Dear colleague,

Within the model set out below, four readings of the density profile of a trapped two-dimensional Bose gas determine its coupling constant, its temperature, its chemical potential and the calibration factor of your camera. The coupling comes out independent of that calibration and of the trap frequency, because the equation of state is scale invariant. I derive the equation of state, invert it for two clouds of $^{133}$Cs, and follow the errors of the readings through to the results.

## The model and its scale invariance

Take identical bosons of mass $m$ in one internal state, moving in a plane, in equilibrium at temperature $T$ and chemical potential $\mu$. The zero of energy is that of a free atom at rest. I write $k$ for Boltzmann's constant, $n$ for the number of atoms per area and $P$ for the pressure, which is a force per length. The atoms repel each other through a contact interaction $g\,\delta^2(\mathbf r-\mathbf r')$ with

$$g=\frac{\hbar^2\tilde g}{m}.$$

Since $g$ is an energy times an area, $\tilde g$ is a pure number. My first premise is that $\tilde g$ is a constant, independent of density and temperature, and that neither the interaction nor the confinement to the plane brings a further length or energy into the thermodynamics.

Define the thermal wavelength $\lambda$, the reduced chemical potential $x$ and the phase-space density $D$ by

$$\lambda^2=\frac{2\pi\hbar^2}{mkT},\qquad x=\frac{\mu}{kT},\qquad D=n\lambda^2 .$$

In the thermodynamic limit the pressure of the uniform gas is a function of $\mu$, $kT$, $\hbar$, $m$ and $\tilde g$. The independent dimensionless combinations of these are $x$ and $\tilde g$, and $kT/\lambda^2$ has the dimension of a pressure. Dimensional analysis and the relation $n=(\partial P/\partial\mu)_T$ therefore give

$$P=\frac{kT}{\lambda^2}\,\Pi(x,\tilde g),\qquad D=\frac{\partial\Pi}{\partial x}=D(x,\tilde g). \tag{1}$$

This is the scale invariance: at a given coupling, $D$ depends on $\mu$ and $T$ through their ratio.

Because $kT/\lambda^2\propto T^2$, the pressure is homogeneous of degree two in $\mu$ and $T$. With the entropy per area $\mathcal S=(\partial P/\partial T)_\mu$, Euler's theorem gives $\mu n+T\mathcal S=2P$. The energy per area is $\mathcal E=T\mathcal S+\mu n-P$, so that

$$\mathcal E=P. \tag{2}$$

## Two branches of the equation of state

The inversion needs the function $D(x,\tilde g)$ at low and at high density, and I take one approximation for each.

**Hartree–Fock branch.** The density of single-particle states per area is $m/2\pi\hbar^2$. An ideal gas with chemical potential $-zkT$, where $z>0$, thus has

$$D=\int_0^\infty\frac{dy}{e^{y+z}-1}=-\ln\left(1-e^{-z}\right)\equiv F(z).$$

Its pressure and its kinetic energy per area both equal $(kT/\lambda^2)\,\mathrm{Li}_2(e^{-z})$, where $\mathrm{Li}_2(q)=\sum_{j\ge1}q^j/j^2$. The Hartree–Fock approximation adds to the ideal free energy per area a direct term $gn^2/2$ and an equal exchange term. The chemical potential then rises by $2gn$, and the pressure and the energy per area each rise by $gn^2$. Since $2gn/kT=\tilde gD/\pi$,

$$D=F(z),\qquad z=\frac{\tilde gD}{\pi}-x,\qquad \Pi=\mathrm{Li}_2(e^{-z})+\frac{\tilde gD^2}{2\pi}. \tag{3}$$

The first two relations combine to $x=\tilde gD/\pi+\ln(1-e^{-D})$. The right side increases from $-\infty$ to $+\infty$ as $D$ runs over the positive numbers, so each $x$ has one solution $D$.

**Thomas–Fermi branch.** Here all atoms are taken to occupy one uniform mode, with no kinetic energy, entropy or exchange term. The free energy per area is $gn^2/2$, hence $\mu=gn$ and $P=\mathcal E=gn^2/2$. For $x>0$ this reads

$$D=\frac{2\pi x}{\tilde g},\qquad \Pi=\frac{\pi x^2}{\tilde g}. \tag{4}$$

Both branches have the form (1) and obey (2).

## The readings

Consider two model clouds of $^{133}$Cs, with $m$ = 132.905 amu, in an isotropic in-plane potential $V=m\omega^2r^2/2$ with $\omega/2\pi$ = 10 Hz. A Feshbach resonance sets $\tilde g$ for each cloud to an unknown value between 0.05 and 0.26. Each cloud has its own unknown temperature and central chemical potential $\mu_0$. I add three premises.

1. The local density approximation holds: at radius $r$ the gas is the uniform gas with $\mu=\mu_0-V(r)$.
2. The camera reports a signal $s=\eta n$, with an unknown constant factor $\eta$ that is the same for both clouds.
3. The signal is read at four radii $r_1<r_2<r_3<r_4$. The core, $r\le r_2$, follows (4), and the wing, $r\ge r_3$, follows (3).

No form of the equation of state is assumed between $r_2$ and $r_3$. The following readings are made up for this exercise and rounded as data are, and all results drawn from them are those of the model.

| Reading $i$ | Cloud I: $r_i$ (µm) | Cloud I: $s_i$ (µm⁻²) | Cloud II: $r_i$ (µm) | Cloud II: $s_i$ (µm⁻²) |
|---|---|---|---|---|
| 1 | 4 | 46.0 | 4 | 23.3 |
| 2 | 13 | 26.5 | 19 | 13.6 |
| 3 | 28 | 1.73 | 35 | 0.921 |
| 4 | 54 | 0.204 | 52 | 0.128 |

The relative standard errors are 1% for readings 1 to 3, 2% for reading 4 and 1% for $\omega$. All these errors are independent, and the radii are taken as free of error. The problem is to find $\tilde g$, $T$, $\mu_0$ and $\eta$ from each cloud separately, which leaves the equality of the two values of $\eta$ as a test.

## The inversion

Put $u=r^2$ and introduce two areas and an amplitude,

$$U=\frac{2\mu_0}{m\omega^2},\qquad L=\frac{2kT}{m\omega^2},\qquad A=\frac{\eta}{\lambda^2}. \tag{5}$$

Then $x=(U-u)/L$, and by (1) the whole profile is

$$s=A\,D\!\left(\frac{U-u}{L},\tilde g\right).$$

Of the four unknowns, $A$ stretches the signal axis, $L$ stretches the $u$ axis and $U$ shifts it, while $\tilde g$ sets the shape of the curve.

**The core gives a straight line.** By (4), $s=b\,(U-u)$ with $b=2\pi A/(\tilde gL)$. The first two readings fix its slope and its zero:

$$b=\frac{s_1-s_2}{u_2-u_1},\qquad U=u_1+\frac{s_1}{b}. \tag{6}$$

**The same slope fixes the mean field in the wing.** The interaction term in (3) is $\tilde gD/\pi=\tilde gs/(\pi A)=2s/(bL)$. The two wing readings therefore obey

$$s_i=A\,F(z_i),\qquad z_i=\frac{w_i}{L},\qquad w_i=u_i-U+\frac{2s_i}{b}\qquad(i=3,4). \tag{7}$$

The areas $w_3$ and $w_4$ are known from the readings and (6). Dividing the two equations removes $A$ and leaves one equation for $L$:

$$\frac{F(w_3/L)}{F(w_4/L)}=\frac{s_3}{s_4}. \tag{8}$$

**This equation has one root if $0<w_3<w_4$ and $s_3>s_4$.** To prove it, define the logarithmic slope

$$\kappa(z)=-\frac{d\ln F}{d\ln z}=\frac{z}{(e^z-1)F(z)},$$

and write $\kappa_i=\kappa(z_i)$. With $q=e^{-z}$ and $p=1-q$ we have $z=-\ln q$ and $F=-\ln p$, and differentiation gives

$$p\,\frac{d\ln\kappa}{dz}=\frac{p}{z}+\frac{q}{F}-1 .$$

The inequality $\ln y<y-1$ for $y>1$, applied to $1/q$ and to $1/p$, gives $p/z>q$ and $q/F>p$. The right side thus exceeds $q+p-1=0$, and $\kappa$ increases with $z$.

The logarithm of the left side of (8) has the derivative $\kappa_3-\kappa_4<0$ with respect to $\ln L$. That side tends to infinity as $L\to0$, where $F\sim e^{-z}$, and to 1 as $L\to\infty$, where $F\sim-\ln z$. It therefore takes each value above 1 once, which completes the proof.

**The parameters follow from the root.** With $A=s_3/F(z_3)$, the definition of $b$ and (5) give

$$\tilde g=\frac{2\pi A}{bL},\qquad kT=\frac{m\omega^2L}{2},\qquad \mu_0=\frac{m\omega^2U}{2},\qquad \eta=A\lambda^2 . \tag{9}$$

Both sets of readings meet the conditions of the proof. Solving (8) numerically, I find:

| Quantity | Cloud I | Cloud II |
|---|---|---|
| $b$ (µm⁻⁴) | 0.1275 | 0.02812 |
| $U$ (µm²) | 376.9 | 844.7 |
| $w_3$ (µm²) | 434.2 | 445.8 |
| $w_4$ (µm²) | 2542 | 1868 |
| $L$ (µm²) | 1276 | 884 |
| $A$ (µm⁻²) | 1.392 | 0.995 |
| $\kappa_3$ | 0.675 | 0.830 |
| $\kappa_4$ | 2.15 | 2.26 |
| $\mu_0/kT=U/L$ | 0.295 | 0.956 |
| $\tilde g$ | 0.0538 | 0.251 |

The phase-space densities $D_i=s_i/A$ at the four radii are 33.1, 19.0, 1.24 and 0.147 in cloud I, and 23.4, 13.7, 0.926 and 0.129 in cloud II. In both clouds $u_2<U<u_3$, so the local chemical potential is positive at the core readings and negative at the wing readings.

Where on the equation of state do the readings lie? The plot shows $x$ against $D$ for the branches (3) and (4), each continued beyond the range where it is used, at $\tilde g$ = 0.0538 (cloud I) and 0.251 (cloud II), with the readings placed at $D_i$ and $x_i=(U-u_i)/L$. The wing readings lie at low $D$, where the Hartree–Fock curves of the two clouds nearly coincide, and the core readings lie on the Thomas–Fermi curves, which stand well apart because there $x$ is proportional to $\tilde g$ at a given $D$.

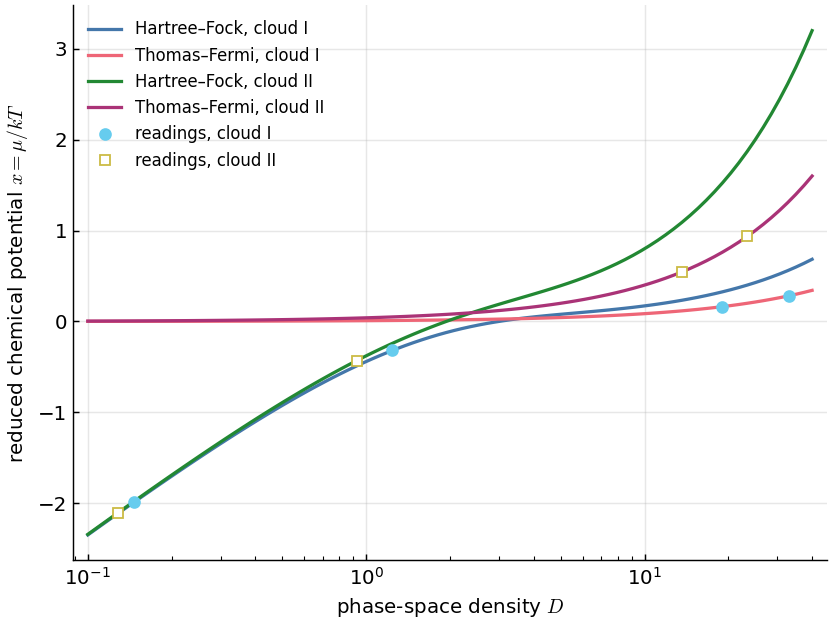

## What drops out of the coupling

The frequency $\omega$ appears neither in (6)–(8) nor in the expression for $\tilde g$ in (9). Multiplying all four signals by a common factor multiplies $b$ and $A$ by that factor and leaves $U$, $w_i$ and $L$ unchanged. Multiplying all radii by a factor $c$ multiplies $U$, $w_i$ and $L$ by $c^2$, divides $b$ by $c^2$ and leaves $A$ unchanged. In each case $2\pi A/(bL)$ and $U/L$ keep their values. You thus obtain $\tilde g$ and $\mu_0/kT$ without knowing the trap frequency, the scale of the signal or the magnification.

The core slope by itself lacks this property. Inserting (5) into the definition of $b$ gives

$$\frac{m^2\omega^2}{2\hbar^2b}=\frac{\tilde g}{\eta}.$$

If you set $\eta=1$ and read the coupling from the core, you would obtain 0.0678 for cloud I and 0.307 for cloud II. The wing readings separate $\tilde g$ from $\eta$.

## How the errors carry through

Let $\varepsilon_i=\delta s_i/s_i$ be the relative change of reading $i$, and work to first order in these changes. Differentiating (6) gives

$$\delta\ln b=\frac{s_1\varepsilon_1-s_2\varepsilon_2}{s_1-s_2},\qquad \delta U=\frac{s_1s_2}{b\,(s_1-s_2)}\,(\varepsilon_2-\varepsilon_1). \tag{10}$$

These changes enter the wing through the areas $w_i$:

$$\delta w_i=-\delta U+\frac{2s_i}{b}\,(\varepsilon_i-\delta\ln b).$$

The logarithmic differential of $s_i=AF(w_i/L)$ is $\varepsilon_i=\delta\ln A-\kappa_i(\delta w_i/w_i-\delta\ln L)$. Collecting the known terms on one side gives two linear equations,

$$\xi_i\equiv\varepsilon_i+\kappa_i\frac{\delta w_i}{w_i}=\delta\ln A+\kappa_i\,\delta\ln L\qquad(i=3,4),$$

with the solution

$$\delta\ln L=\frac{\xi_4-\xi_3}{\kappa_4-\kappa_3},\qquad \delta\ln A=\frac{\kappa_4\xi_3-\kappa_3\xi_4}{\kappa_4-\kappa_3}. \tag{11}$$

By (9), $\delta\ln\tilde g=\delta\ln A-\delta\ln L-\delta\ln b$, that is,

$$\delta\ln\tilde g=\frac{(1+\kappa_4)\,\xi_3-(1+\kappa_3)\,\xi_4}{\kappa_4-\kappa_3}-\delta\ln b. \tag{12}$$

The other three parameters also respond to a change of the trap frequency:

$$\delta\ln T=\delta\ln L+2\,\delta\ln\omega,\qquad \delta\ln\mu_0=\frac{\delta U}{U}+2\,\delta\ln\omega,$$

$$\delta\ln\eta=\delta\ln A-\delta\ln L-2\,\delta\ln\omega .$$

The denominator $s_1-s_2$ in (10) vanishes when the two core radii merge, and $\kappa_4-\kappa_3$ in (11) vanishes when the two wing radii merge. At fixed independent errors of the readings, the error of $b$ diverges in the first case and that of $L$ in the second, so each pair of radii has to be spread out.

For each parameter $Y$ these relations have the form $\delta\ln Y=\sum_iJ_{Yi}\,\varepsilon_i+a_Y\,\delta\ln\omega$. The coefficients at the solutions found above are:

| Cloud | $Y$ | $J_{Y1}$ | $J_{Y2}$ | $J_{Y3}$ | $J_{Y4}$ | $a_Y$ |
|---|---|---|---|---|---|---|
| I | $\tilde g$ | -1.40 | 0.32 | 2.23 | -1.14 | 0 |
| I | $T$ | -0.17 | 0.20 | -0.71 | 0.68 | 2 |
| I | $\mu_0$ | -1.30 | 1.30 | 0 | 0 | 2 |
| I | $\eta$ | 0.95 | -1.04 | 2.23 | -1.14 | −2 |
| II | $\tilde g$ | 0.10 | -1.37 | 2.56 | -1.30 | 0 |
| II | $T$ | -0.35 | 0.42 | -0.79 | 0.71 | 2 |
| II | $\mu_0$ | -1.38 | 1.38 | 0 | 0 | 2 |
| II | $\eta$ | 2.51 | -2.77 | 2.56 | -1.30 | −2 |

A common factor in the signals goes entirely into $\eta$. Apart from rounding, the four $J_{Yi}$ in a row therefore sum to 1 for $\eta$ and to 0 for the other parameters.

For independent relative errors $\sigma_i$ of the readings and $\sigma_\omega$ of the frequency, the relative standard error of $Y$ is given by

$$\sigma_Y^2=\sum_{i=1}^4J_{Yi}^2\,\sigma_i^2+a_Y^2\,\sigma_\omega^2 . \tag{13}$$

Equations (2) and (4) also give the pressure and the energy per area at the centre, $P_0=\mathcal E_0=\mu_0^2/2g$. Since $\mu_0$ and $\tilde g$ come from shared readings, I form the coefficients of $\delta\ln P_0=2\,\delta\ln\mu_0-\delta\ln\tilde g$ first and then apply (13). The results, with one standard error, are:

| Parameter | Cloud I | Cloud II |
|---|---|---|
| $\tilde g$ | 0.0538 ± 0.0019 | 0.251 ± 0.010 |
| $T$ (nK) | 40.3 ± 1.0 | 27.9 ± 0.7 |
| $\mu_0/k$ (nK) | 11.9 ± 0.3 | 26.7 ± 0.7 |
| $\eta$ | 0.79 ± 0.03 | 0.82 ± 0.05 |
| $P_0/k=\mathcal E_0/k$ (nK µm⁻²) | 360 ± 21 | 387 ± 29 |

The coupling is determined to 3.5% in cloud I and 3.9% in cloud II. The wing readings supply 83% and 88% of its variance, so halving their errors gains you more than halving those of the core readings.

Each cloud puts $\eta$ more than three standard errors below 1. In the ratio of the two values the common trap frequency cancels, and the errors of the eight readings give

$$\ln(\eta_{\rm II}/\eta_{\rm I})=\ln\frac{A_{\rm II}L_{\rm I}}{A_{\rm I}L_{\rm II}}$$

the value 0.031 ± 0.063. This lies within one standard error of zero, so the two clouds are consistent with a single calibration factor.

## Two systematic errors

The same coefficients carry errors that are correlated between readings. A background $s_{\rm bg}$ left in the signal gives $\varepsilon_i=s_{\rm bg}/s_i$. For an assumed $s_{\rm bg}$ = 0.002 µm⁻², the inferred coupling changes by −0.87% in cloud I and −1.5% in cloud II.

Suppose instead that the third premise fails, and that the phase-space density at both core radii exceeds (4) by the same amount $\Delta D$. Then $\varepsilon_i=\Delta D/D_i$ for $i=1,2$, and (10) gives $\delta\ln b=0$ and $\delta U=\tilde gL\,\Delta D/2\pi$. In the wing $\xi_i=-\kappa_i\,\delta U/w_i$, and (12) becomes

$$\delta\ln\tilde g=\delta\ln\eta=-\frac{\tilde g\,\Delta D}{2\pi}\,\frac{(1+\kappa_4)\,\kappa_3/z_3-(1+\kappa_3)\,\kappa_4/z_4}{\kappa_4-\kappa_3}. \tag{14}$$

For an assumed $\Delta D$ = 0.5, the inferred coupling changes by −1.3% in cloud I and −4.8% in cloud II. In cloud II this shift is larger than the standard error. The accompanying change of $\ln(\eta_{\rm II}/\eta_{\rm I})$ is -0.035, smaller in magnitude than the standard error of that quantity. The agreement of the two calibration factors therefore does not exclude such an offset, and the errors in the table of results are conditional on the Thomas–Fermi premise.

## A prediction for the pressure in the wing

The inferred parameters predict a quantity that the inversion has not used, the signal $C$ integrated over all radii beyond $r_3$. With $2\pi r\,dr=\pi\,du=-\pi L\,dx$, with $D=\partial\Pi/\partial x$, and with $\Pi\to0$ as $x\to-\infty$,

$$C=\int_{r_3}^\infty s\,2\pi r\,dr=\pi AL\,\Pi(x_3,\tilde g)=\frac{2\pi\eta}{m\omega^2}\,P(r_3),$$

where $x_3=(U-u_3)/L$. This count measures the pressure at $r_3$ and, by (2), the energy per area there. Inserting (3) gives

$$C=\pi\left[AL\,\mathrm{Li}_2(e^{-z_3})+\frac{s_3^2}{b}\right]. \tag{15}$$

Since $d\,\mathrm{Li}_2(e^{-z})/dz=-F(z)$, its first-order change is

$$\frac{\delta C}{\pi}=AL\,\mathrm{Li}_2(e^{-z_3})\,(\delta\ln A+\delta\ln L)-s_3\,(\delta w_3-w_3\,\delta\ln L)+\frac{s_3^2}{b}\,(2\varepsilon_3-\delta\ln b).$$

With (10), (11) and (13), the prediction is $C$ = 5146 ± 60 for cloud I and $C$ = 2120 ± 25 for cloud II. The corresponding values of $P(r_3)/k=\mathcal E(r_3)/k$ are 65 and 26 nK µm⁻². Equation (15) contains neither the trap frequency nor a separate calibration factor, so your signal summed beyond $r_3$ can be compared with it with no further parameter.

With best regards